# Löwdin coupling as a choice of energy zero

How strongly can an electron pass between two sites? A common starting point is the matrix element $H_{ab}=\langle a|\hat H|b\rangle$ between a state $|a\rangle$ on one site and a state $|b\rangle$ on the other. If the states overlap, $S=\langle a|b\rangle\neq0$, this element depends on where energy is counted from: replacing $\hat H$ by $\hat H+c$ adds $cS$ to it.

Löwdin's method first makes the states orthonormal, changing both as little as possible, and then takes the matrix element, called $V$. The map compares the two quantities for a one-electron model on a line, with two identical potential wells a distance $R$ apart. The wells are rough stand-ins for a gold surface and a metal complex. At $c=0$, energies are counted from the vacuum level.

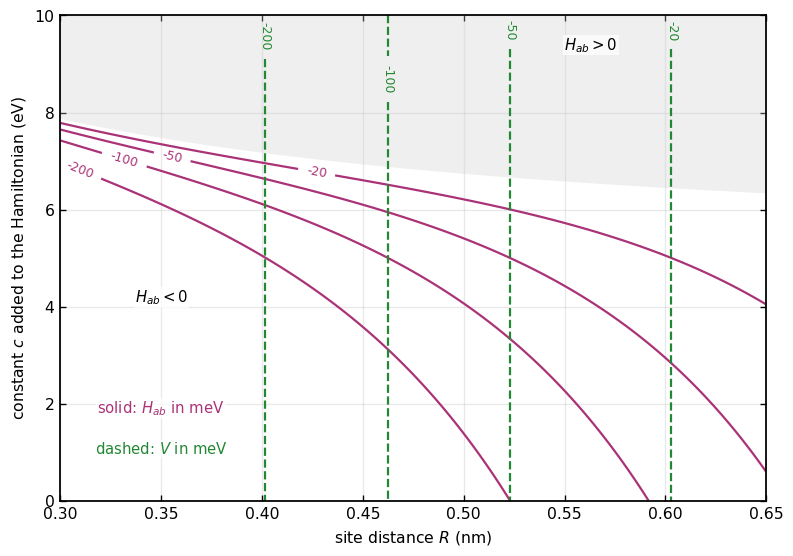

## One line of algebra behind the map

Let $\bar E$ be the mean of the two site energies $\langle a|\hat H|a\rangle$ and $\langle b|\hat H|b\rangle$ at $c=0$. For real, normalised states, Löwdin's procedure gives

$$V=\frac{H_{ab}(c)-S\,(\bar E+c)}{1-S^2}.$$

The numerator subtracts exactly the $cS$ that the shift has added, so $V$ does not depend on $c$. Solving for the bare element gives

$$H_{ab}(c)=V+S\,(\bar E+c-SV).$$

Now define $c^*=-\bar E+SV$. Then

$$\boxed{H_{ab}(c)=V+S\,(c-c^*)}$$

This is exact for the two states. At fixed distance, the bare element is a straight line in $c$. Its slope is the overlap, and it passes through the Löwdin coupling at $c=c^*$. Since $SV$ is small here, $c^*$ is almost the shift that brings the mean site energy to zero. Löwdin's method therefore does nearly the same job as a well-chosen energy zero, but finds that zero by itself.

## Three tests on the map

**Where the labels agree.** At $c=c^*$ the two quantities are equal, so a solid purple curve must meet the dashed green line with the same label there. Find the four meetings, −200 with −200 and so on down to −20. They lie at one common height, although the coupling changes tenfold between the first and the last. That height is the binding energy of an electron in one isolated well, to within about 0.01 eV: the second well hardly moves the site energy at these distances. Read it from the vertical axis, and you have a property of a single site from a plot about pairs.

**The slope.** Follow the dashed −50 line, at $R\approx0.523$ nm, upwards. It meets the solid −200 curve at the bottom edge of the map and the solid −100 curve near $c=3.3$ eV. The slope is therefore

$$S\approx\frac{0.100\ \text{eV}}{3.3\ \text{eV}}\approx0.030.$$

The wells' exact overlap, $S=\kappa R/\sinh(\kappa R)$ with $\kappa=11.46\ \text{nm}^{-1}$, is also 0.030 at this distance. Linearity demands that the next 50 meV take half as much $c$ as the 100 meV just used, and the solid −50 curve is indeed met there.

**The grey edge.** The bare element vanishes where $c-c^*=-V/S$. On the same dashed line this is $0.050/0.030\approx1.7$ eV above the meeting of equal labels. Measure upwards from that point to check the boundary of the grey region.

## What a poor setting does

Without orthogonalisation, $c$ becomes a hidden setting, and it alters more than the size of the answer.

Take $c=0$, the vacuum level. Along the bottom edge, the bare element falls from −200 to −100 meV between about 0.523 and 0.592 nm, a halving distance of 0.069 nm. The dashed lines with the same two labels are only about 0.061 nm apart. Dividing $\ln 2$ by these distances gives decay constants of 10.0 and 11.4 nm⁻¹. For a tunnelling tail, the barrier height goes as the square of the decay constant, so a barrier inferred from the bare element would be too low by a factor of $(10.0/11.4)^2\approx0.77$.

Now take $c=7$ eV and move right from the left edge. The solid curves go by in quick succession, and then the path enters the grey region. At that distance the bare element is zero, as if transfer were forbidden. The neighbouring dashed lines show what the coupling is there: its magnitude lies between 100 and 200 meV. The zero is a cancellation between $V$ and the term $S(c-c^*)$, and another choice of $c$ moves it to another distance or removes it from the map.

An independent calculation supports the dashed lines. When the double well is solved without restriction to two states, half the splitting of its two lowest levels at $R=0.50$ nm is 65.0 meV, equal to $|V|$ to the digits given. A level splitting is an energy difference, so no choice of $c$ can enter it.